# Two boxes of germanium: how much substrate a planar GeO₂ film consumes

I want the ratio of germanium consumed to oxide grown, and the share of the film that ends up above the original surface. Two boxes stacked on a fixed base are enough.

## Premises

- Each box holds one Ge atom. Oxidation adds two O atoms from the gas, and no germanium leaves or arrives.
- The film is planar: every box keeps its footprint $A$, so a box can change its height and not its width.
- Both phases are uniform, with mass densities $\rho_{\rm Ge}$ and $\rho_{\rm ox}$.
- Heights $z$ are measured upward from the base, and the upper box oxidises first.

With $m_{\rm Ge}$ the mass of a Ge atom and $m_{\rm ox}=m_{\rm Ge}+2m_{\rm O}$ the mass of a GeO₂ unit, the box heights before and after oxidation are

$$d=\frac{m_{\rm Ge}}{\rho_{\rm Ge}A},\qquad t=\frac{m_{\rm ox}}{\rho_{\rm ox}A}.$$

## Closed solution

Let $n=0,1,2$ boxes be oxidised. The germanium now ends at $z_{\rm i}=(2-n)d$, and the stack ends at $z_{\rm s}=(2-n)d+nt$. The original surface was at $2d$. I read off

$$x_{\rm Ge}=2d-z_{\rm i}=nd,\qquad x_{\rm ox}=z_{\rm s}-z_{\rm i}=nt,\qquad x_{\rm up}=z_{\rm s}-2d=n(t-d).$$

For $n=1$ and $n=2$ the number of boxes cancels, and so does the footprint:

$$\alpha\equiv\frac{x_{\rm Ge}}{x_{\rm ox}}=\frac{d}{t}=\frac{\rho_{\rm ox}\,m_{\rm Ge}}{\rho_{\rm Ge}\,m_{\rm ox}},\qquad \frac{x_{\rm up}}{x_{\rm ox}}=1-\alpha.$$

The Pilling–Bedworth ratio is the oxide volume per Ge atom divided by the germanium volume per Ge atom. The footprint is common to both, so it equals $At/(Ad)=1/\alpha$.

## Numbers

I take the atomic masses 72.63 amu for Ge and 15.999 amu for O. For the densities I assume 5.3 g/cm³ for the germanium and 3.6 g/cm³ for the glassy oxide, so the results below belong to this model. I choose $A=(m_{\rm Ge}/\rho_{\rm Ge})^{2/3}$, which makes an unoxidised box a cube. Then $d$ = 2.83 Å and $t$ = 6.01 Å.

| $n$ | $z_{\rm i}$ (Å) | $z_{\rm s}$ (Å) | $x_{\rm ox}$ (Å) | $x_{\rm up}$ (Å) |
|---|---|---|---|---|
| 0 | 5.67 | 5.67 | 0 | 0 |
| 1 | 2.83 | 8.84 | 6.01 | 3.18 |
| 2 | 0 | 12.0 | 12.0 | 6.35 |

Both oxidised rows give $\alpha$ = 0.4715, a Pilling–Bedworth ratio of 2.121, and a fraction 0.5285 of the oxide above the original surface.

## Against the general statement

For a uniform planar film of any thickness, I count Ge atoms per unit area. With $N_{\rm Ge}=\rho_{\rm Ge}/m_{\rm Ge}$ and $N_{\rm ox}=\rho_{\rm ox}/m_{\rm ox}$, the latter also being the density of Ge atoms in the oxide, conservation requires

$$N_{\rm Ge}x_{\rm Ge}=N_{\rm ox}x_{\rm ox}\quad\Rightarrow\quad \alpha=\frac{N_{\rm ox}}{N_{\rm Ge}}.$$

This evaluates to 0.4715, the two-box value. The agreement is algebraic: in the boxes $N_{\rm Ge}=1/(Ad)$ and $N_{\rm ox}=1/(At)$, whose ratio is again $d/t$. The boxes restrict $x_{\rm ox}$ to multiples of $t$; the continuum count removes that restriction and leaves $\alpha$ unchanged.

## What the fixed footprint does

Suppose I let the oxidised box become a cube of the same volume $At$. Its edge would be $\alpha^{-1/3}d$, a height gain by a factor of 1.28 instead of 2.12, and its footprint would grow by a factor of 1.65. That violates the planar premise. With $A$ fixed, the whole volume expansion appears as height.

## Using it on a film

For a film of 20 nm, the model consumes 9.43 nm of germanium and raises the surface by 10.6 nm. More than half of the film lies above the original surface, because $\alpha<1/2$. Setting $\alpha=1/2$ gives the oxide density at which the two parts would be equal:

$$\rho_{\rm ox}^{*}=\frac{\rho_{\rm Ge}\,m_{\rm ox}}{2m_{\rm Ge}},$$

here 3.82 g/cm³, above the assumed oxide density.

At what oxide density does the film stop lying mostly above the original surface? The plot shows the shares of the oxide thickness above and below that surface against $\rho_{\rm ox}$, with the germanium density held at 5.3 g/cm³. The upper share falls as the oxide gets denser and meets the lower one at $\rho_{\rm ox}^{*}$; at the assumed 3.6 g/cm³ it is still the larger, 0.528 against 0.472.

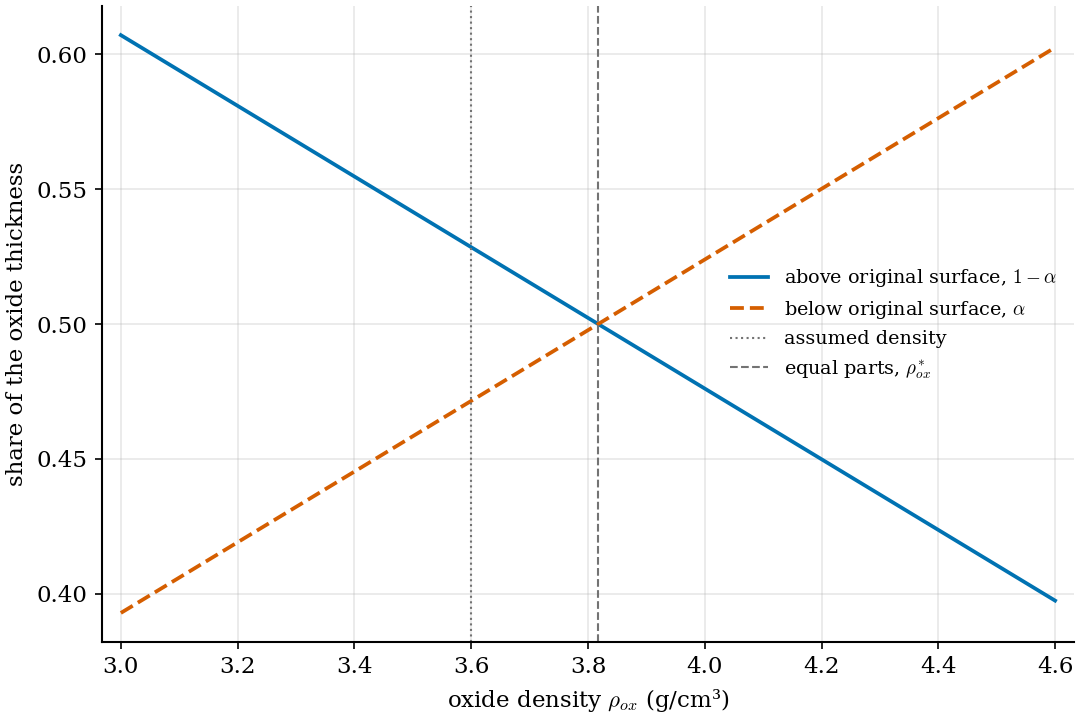

Now let part of the surface stay unoxidised as a height reference. The oxide first stands a step $s_1=(1-\alpha)x_{\rm ox}$ above it. If all the oxide is then removed and no germanium with it, the floor lies $s_2=\alpha x_{\rm ox}$ below the reference. Hence

$$s_1+s_2=x_{\rm ox},\qquad \alpha=\frac{s_2}{s_1+s_2}.$$

Under these premises, two step heights determine $\alpha$ without either density.